The Wolkenstein isotherm: neutral and charged chemisorption on a semiconductor

1. The model

A molecule chemisorbed on a semiconductor can stay neutral or bind an electron taken from the solid. The Wolkenstein isotherm gives the combined coverage of the two forms in terms of the gas pressure and the Fermi level. We derive it first by minimising a free energy and then by balancing rates. At each line marked "Predict", form your own answer before reading on.

Take a model of NO₂ as an acceptor on n-type SnO₂. The surface has N_s equivalent sites per unit area. A site holds at most one molecule, and the molecule adsorbs without dissociating. In the model a site is in one of three conditions:

• Vacant, with fraction θ_v.
• Occupied by a neutral molecule, with fraction θ₀. One electron is unpaired, so this is a spin doublet: two states of equal energy.
• Occupied by a negative molecule, with fraction θ₋. A second electron has paired with the first in the same orbital, so this is a singlet: one state.

The total coverage is θ = θ₀ + θ₋, and θ_v = 1 − θ. The gas is ideal, has pressure p and shares the temperature T of the solid. Boltzmann's constant is k, and q is the positive elementary charge.

Electron energies increase towards the conduction band, and the electrostatic potential is zero in the neutral bulk. The bulk fixes the Fermi level E_F, which is uniform up to the surface.

Let F₀ be the free energy of a neutral adsorbed molecule in one specified spin state, with its vibrations included. At zero potential the negative molecule has free energy F₀ + E_a⁰, which defines the flat-band acceptor level E_a⁰. This level includes any change of vibrational free energy on charging and contains no spin entropy.

The adsorbates interact through their mean electrostatic potential and in no other way. Their charge is spread evenly over the plane z = 0, with the solid at z > 0 and no field on the gas side. The solid has permittivity ε along z and a uniform density N_D of ionised donors. We adopt the depletion approximation: a layer of width W contains no mobile carriers, and the solid beyond it is neutral. Charge balance requires

N_D W = N_s θ₋.

Predict: does the negative surface charge raise or lower the energy of an electron at the surface?

Inside the layer Poisson's equation is d²φ/dz² = −qN_D/ε. The potential φ and its slope vanish at z = W, so

φ(z) = −qN_D (W − z)²/(2ε).

The potential energy of an electron is −qφ, which is positive. The bands therefore bend upward, by an amount U = −qφ(0):

U = q²N_D W²/(2ε) = U₁θ₋², where U₁ = q²N_s²/(2εN_D).   (1)

We write the acceptor level at the band-bent surface as

E_a = E_a⁰ + U.   (2)

The result to be derived is

θ/(1 − θ) = bp [1 + (1/2) exp((E_F − E_a)/kT)].   (3)

The coefficient b depends on temperature and describes neutral adsorption, with both spin states of the neutral molecule counted.

2. First route: count the configurations and minimise

The surface exchanges molecules with the gas and electrons with the bulk. At fixed temperature and chemical potentials its equilibrium state minimises the grand potential, which is the free energy less each chemical potential times the corresponding particle number. For electrons the chemical potential is E_F. For the ideal gas it is

μ = μ° + kT ln(p/p°),

where p° is a reference pressure and μ°(T) includes all internal states of the free molecule, spin among them.

Step 1: the entropy.

Take N sites, of which N_v are vacant, N₀ neutral and N₋ negative.

Predict: the number of ways to assign the three conditions to the sites is a multinomial coefficient. Which further factor belongs in the number of states?

Each neutral molecule has two spin states, which gives a factor 2 for each of the N₀ molecules. The singlets add no factor. The number of states is

Ω = 2^N₀ × N!/(N_v! N₀! N₋!).

For N → ∞, Stirling's formula gives the entropy per site from arrangement and spin:

(k/N) ln Ω = −k (θ_v ln θ_v + θ₀ ln θ₀ + θ₋ ln θ₋) + kθ₀ ln 2.   (4)

Step 2: the electrostatic energy.

We take the contribution of the depletion layer to the free energy to be its field energy. The electrons that have left it are accounted for by the reservoir at E_F.

Predict: is the field energy per trapped electron equal to U, U/2 or U/3?

The field has magnitude qN_D(W − z)/ε. Integrating the energy density, ε/2 times the square of the field, from 0 to W gives q²N_D²W³/(6ε) per unit area. Substitute W = N_sθ₋/N_D and divide by N_s:

field energy per site = U₁θ₋³/3 = Uθ₋/3.   (5)

The average per trapped electron is U/3. The cost of one further electron is the derivative of (5) with respect to θ₋, which is U₁θ₋² = U. A minimum condition involves derivatives, so it is this cost that will enter the isotherm.

Step 3: the grand potential.

A neutral adsorbate takes one molecule from the gas. A negative adsorbate takes one molecule from the gas and one electron from the bulk. With (4) and (5), the grand potential per site is

ω = θ₀(F₀ − μ) + θ₋(F₀ + E_a⁰ − μ − E_F) + U₁θ₋³/3
    + kT (θ_v ln θ_v + θ₀ ln θ₀ + θ₋ ln θ₋ − θ₀ ln 2).   (6)

The independent variables are θ₀ and θ₋, with θ_v = 1 − θ₀ − θ₋.

Step 4: vary the neutral coverage.

Predict: will E_F appear in the ratio θ₀/θ_v?

It will not, because turning a vacant site into a neutral one moves no electron out of the bulk. The derivative of θ₀ ln θ₀ is ln θ₀ + 1, and that of θ_v ln θ_v is −ln θ_v − 1. The constants cancel, leaving

∂ω/∂θ₀ = F₀ − μ + kT ln[θ₀/(2θ_v)] = 0.

Solve this and insert the chemical potential of the gas:

θ₀/θ_v = 2 exp((μ − F₀)/kT) = bp,   (7)

b = (2/p°) exp((μ° − F₀)/kT).   (8)

Equation (8) shows the spin factor 2 inside b.

Step 5: vary the charged coverage.

Differentiating (6) with respect to θ₋ gives

∂ω/∂θ₋ = F₀ + E_a⁰ + U − μ − E_F + kT ln(θ₋/θ_v) = 0.

The terms E_a⁰ and U combine into the level E_a of (2), so

θ₋/θ_v = exp((μ − F₀)/kT) exp((E_F − E_a)/kT).

Predict: what is the first exponential in terms of bp?

By (7) it is bp/2. Hence

θ₋/θ_v = bp r, where r = (1/2) exp((E_F − E_a)/kT).   (9)

Dividing (9) by (7) shows that r = θ₋/θ₀ is the ratio of charged to neutral molecules. Adding (7) and (9) gives (θ₀ + θ₋)/θ_v = bp(1 + r), which is the isotherm (3).

Step 6: confirm the minimum.

For displacements δ₀ and δ₋ of the two coverages, the second derivatives of (6) give the quadratic form

kT [δ₀²/θ₀ + δ₋²/θ₋ + (δ₀ + δ₋)²/θ_v] + 2U₁θ₋δ₋².

This is positive for every nonzero displacement whenever the three fractions are positive. Thus ω is strictly convex, and the stationary point is its single minimum.

3. Second route: follow one site in time

We now set the entropy and the grand potential aside and describe a site by random jumps whose rates depend on its present condition and not on its past. The allowed steps form a chain:

vacant ⇌ neutral ⇌ negative.

Step 1: exchange with the gas.

By the kinetic theory of an ideal gas, molecules of mass m strike unit area at the rate p/√(2πmkT). A site has area 1/N_s. If a molecule that strikes a vacant site sticks with probability s, the site fills at the rate αp, with

α = s/[N_s √(2πmkT)].   (10)

A neutral molecule desorbs at the rate R_des. We take α and R_des to be independent of pressure, coverage and band bending.

Step 2: the rate equations.

Let a neutral molecule capture an electron at the rate R_cap, and let a negative molecule emit one at the rate R_em. Then

dθ_v/dt = −αpθ_v + R_des θ₀,
dθ₀/dt = αpθ_v − R_des θ₀ − R_cap θ₀ + R_em θ₋,
dθ₋/dt = R_cap θ₀ − R_em θ₋.

The three right-hand sides add to zero, so the number of sites is conserved.

Predict: in a stationary state, can either link of the chain carry a net flow?

Neither can. Each end of the chain has a single link, so a net flow through that link would change the population at that end. Setting the first and third equations to zero gives

θ₀/θ_v = αp/R_des and θ₋/θ₀ = R_cap/R_em.

The second equation then holds as well. Combining the two ratios,

θ/(1 − θ) = (α/R_des) p [1 + R_cap/R_em].   (11)

The electronic rates may depend on U. In a stationary state U is constant, and (11) holds with the rates evaluated at that value.

Step 3: count the channels for electron transfer.

Label the orbitals of the solid by j, and let their energies in the bent bands be E_j. Each orbital has two spin states, and each of these is occupied with the Fermi probability

f_j = 1/[1 + exp((E_j − E_F)/kT)].

Let w_j be the rate at which an electron of specified spin passes from orbital j into the empty adsorbate state of the same spin. The transfer conserves spin, and w_j is the same for both spin directions.

Predict: how many spin channels are open for capture, and how many for emission?

A neutral molecule already holds one electron. The Pauli principle requires the incoming electron to have the opposite spin, so one channel is open, whichever spin the molecule has. The singlet can give up either of its two electrons, so two channels are open for emission. The capture rate is therefore

R_cap = Σ_j w_j f_j.   (12)

Step 4: the reverse transfer.

An electron on the adsorbate sits at the potential φ(0). Its energy is shifted by −qφ(0) = U, which places it at the level E_a of (2). To lift it into orbital j, the lattice must supply E_j − E_a.

We take the lattice and the adsorbate vibrations to be a thermal bath. Microscopic reversibility for transitions driven by such a bath makes the reverse rate in each channel equal to w_j exp(−(E_j − E_a)/kT). The receiving state must be empty, and there are two channels, so

R_em = 2 Σ_j w_j (1 − f_j) exp(−(E_j − E_a)/kT).   (13)

Predict: do we need the values of the w_j to find R_cap/R_em?

We do not. The Fermi function obeys 1 − f_j = f_j exp((E_j − E_F)/kT), and therefore

(1 − f_j) exp(−(E_j − E_a)/kT) = f_j exp((E_a − E_F)/kT).

The last exponential does not depend on j and comes out of the sum in (13). What remains is the sum (12):

R_em = 2 R_cap exp((E_a − E_F)/kT).

Provided that at least one w_j is nonzero,

R_cap/R_em = (1/2) exp((E_F − E_a)/kT) = r.   (14)

Insert (14) into (11) and write

b = α/R_des.   (15)

This is the isotherm (3) again. The factor 1/2, which the first route obtained from spin entropy, is here the ratio of one capture channel to two emission channels.

Step 5: read the bracket as a time.

Predict: charging does not alter the rate at which a vacant site fills. How does it raise the coverage?

It lengthens the stay. A molecule desorbs at the rate R_des while it is neutral, so its mean total time in the neutral condition is 1/R_des. During that time it makes R_cap/R_des captures on average, and each is followed by a charged interval of mean length 1/R_em. The mean time from adsorption to desorption is

τ = 1/R_des + R_cap/(R_des R_em) = (1 + r)/R_des.   (16)

The bracket in (3) is the factor by which charging prolongs the stay.

4. Solving for the band bending

For r → 0, equation (3) becomes the Langmuir isotherm θ/(1 − θ) = bp. When E_a = E_F, the bracket is 3/2 and one adsorbed molecule in three is charged. In general r depends on U, which depends on θ₋, so the isotherm must be solved together with (1).

Since the three fractions add to 1, equations (7) and (9) give

θ₋ = bp r/(1 + bp + bp r), or θ₋/(1 − θ₋) = r bp/(1 + bp).

Define the flat-band depth Δ = E_F − E_a⁰ and the flat-band ratio r₀ = (1/2) exp(Δ/kT), so that r = r₀ exp(−U/kT). Taking logarithms and using (1),

U₁θ₋²/kT + ln[θ₋/(1 − θ₋)] = ln r₀ + ln[bp/(1 + bp)].   (17)

The left side rises strictly from −∞ to +∞ as θ₋ goes from 0 to 1. There is thus one solution at each pressure. It fixes U and r, and (3) then fixes θ.

Predict: as p → ∞, the total coverage tends to 1. Does θ₋ tend to 1 too?

It does not. The right side of (17) rises to the finite limit ln r₀, so θ₋ approaches a ceiling below 1. Neutral molecules fill the remaining sites.

Differentiate (17) with respect to ln p, and put u = U/kT:

[2u + 1/(1 − θ₋)] d ln θ₋/d ln p = 1/(1 + bp).

Equation (1) gives dU = 2U d ln θ₋, so

dU/d ln p = kT × 2u/{(1 + bp)[2u + 1/(1 − θ₋)]}.   (18)

The factor multiplying kT lies between 0 and 1. The band bending therefore grows with pressure, by less than kT ln 10 per decade.

5. A worked case

Take the (001) face of rutile SnO₂, so that the field lies along the c axis. We use two compiled values: the lattice constant a = 4.73735 Å (room temperature; Hiroi 2015) and the static dielectric constant along c, ε/ε₀ = 9.58 (temperature not stated; Wang 2024), where ε₀ is the vacuum permittivity. Both are assumed to apply unchanged at the chosen temperature of 600 K.

The other parameters are assumed as well: one site per surface cell of area a², a donor density N_D = 10¹⁸ cm⁻³, a flat-band depth Δ = 0.8 eV and a neutral adsorption coefficient b = 0.001 Pa⁻¹. The results below belong to this model.

These inputs give N_s = 4.46 × 10¹⁴ cm⁻², kT = 0.0517 eV, U₁ = 1.88 × 10⁴ eV and r₀ = 2.62 × 10⁶.

Predict: at p = 0.001 Pa we have bp = 1 × 10⁻⁶. Using r₀ in place of r in (3) would give θ = 0.724. Is the self-consistent coverage higher or lower?

It is lower, since the trapped charge raises E_a and reduces r. Solving (17) and then (3) gives:

p (Pa) | U (eV) | r | θ₋ | θ
0.001 | 0.332 | 4230 | 0.00421 | 0.00421
0.1 | 0.557 | 54.8 | 0.00545 | 0.00555
10 | 0.786 | 0.658 | 0.00647 | 0.0163
1000 | 0.983 | 0.0146 | 0.00724 | 0.504
100000 | 1.02 | 0.00749 | 0.00737 | 0.990

In the first row the flat-band estimate is too high by a factor of 172. From the first row to the second the pressure rises by two decades and U rises by 0.225 eV, below the bound 2kT ln 10 = 0.238 eV that follows from (18).

Most adsorbed molecules are charged in the first row, and most are neutral in the last. The two forms are equally common when r = 1, that is, when U = Δ − kT ln 2 = 0.764 eV. Equation (1) then gives θ₋ = 0.00638, and (7) gives bp = θ₋/(1 − 2θ₋), or p = 6.47 Pa.

The ceiling for p → ∞ is θ₋ = 0.00737, with U = 1.02 eV and W = 32.8 nm. Fewer than one site in a hundred is charged even when the surface is full.

The coverage, total and charged, is plotted against pressure for T = 600 K and the other parameters above, together with the flat-band estimate that uses r₀ in place of r in (3). At the lowest pressures the three curves coincide, but band bending then holds θ₋ on a slowly rising plateau below 0.00737, while the flat-band estimate goes on to a full surface. The total θ follows the plateau until neutral molecules become comparable in number, with r = 1 at p = 6.47 Pa, and then rises towards 1 by neutral adsorption.

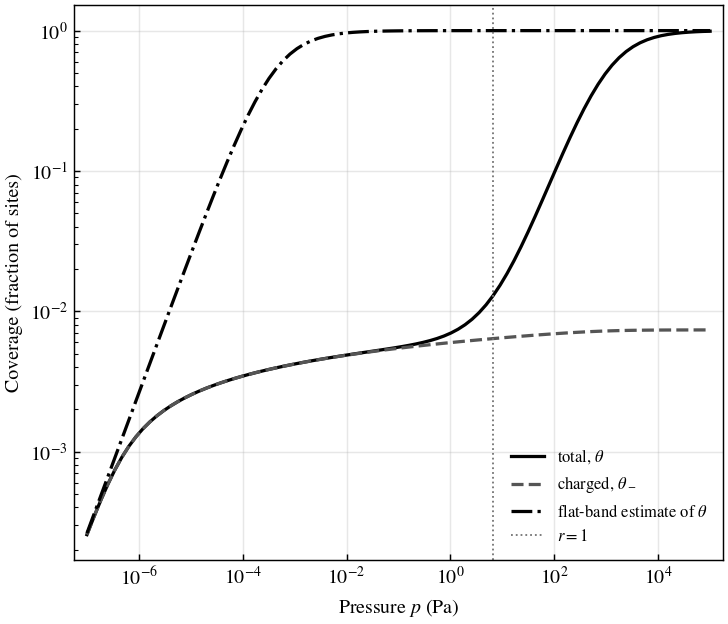

For the time scale, take m = 46 amu and an assumed sticking probability s = 1. Equations (10) and (15) give α = 3560 Pa⁻¹ s⁻¹ and R_des = 3.56 × 10⁶ s⁻¹. A molecule that could not charge would stay for 2.81 × 10⁻⁷ s on average. By (16), the mean stay under the conditions of the first row is 0.00119 s.

6. What each route assumes

Both routes use the model of section 1: equivalent sites with at most one intact molecule each, a neutral doublet and a negative singlet, an ideal gas, one temperature, a uniform Fermi level and interaction through the mean potential. The depletion approximation supplies the particular law (1). Equations (17) and (18) and the worked case rest on that law and on a solid thicker than W.

Both also count the two neutral spin states inside b. If a coefficient b′ = b/2 for a single spin state is used, the same isotherm reads θ/(1 − θ) = b′p [2 + exp((E_F − E_a)/kT)].

The first route assumes that the surface is in equilibrium with both reservoirs, that the number of sites is large enough for the limit in (4), and that the free energy of the depletion layer is its field energy. It assumes no mechanism for adsorption or charge transfer. It yields b in terms of free energies and proves that the state is a minimum, but it contains no time scale.

The second route assumes jumps without memory along the chain vacant ⇌ neutral ⇌ negative, constant α and R_des, and a stationary state. For the electronic step it assumes spin-conserving transfer, Fermi occupation of the states of the solid and a thermal bath that fixes the ratio of forward to reverse rates. It yields the mean stay (16), but leaves b as a ratio of rate coefficients. For the two routes to describe the same surface, (8) and (15) must agree, which requires

R_des = (αp°/2) exp((F₀ − μ°)/kT).

Predict: suppose a third link lets a molecule adsorb and take up an electron in one step, at the rate R₊ per vacant site, with a reverse rate R₋ per charged site. Does the isotherm survive?

At the coverages already found, the two original links carry no net flow. Those coverages remain stationary if and only if the new link carries none either, that is, R₊θ_v = R₋θ₋, or

R₊/R₋ = bp r.

By (9), this is the equilibrium ratio θ₋/θ_v of the first route. An added pathway that obeys detailed balance with the same gas and the same Fermi level therefore leaves the isotherm (3) unchanged.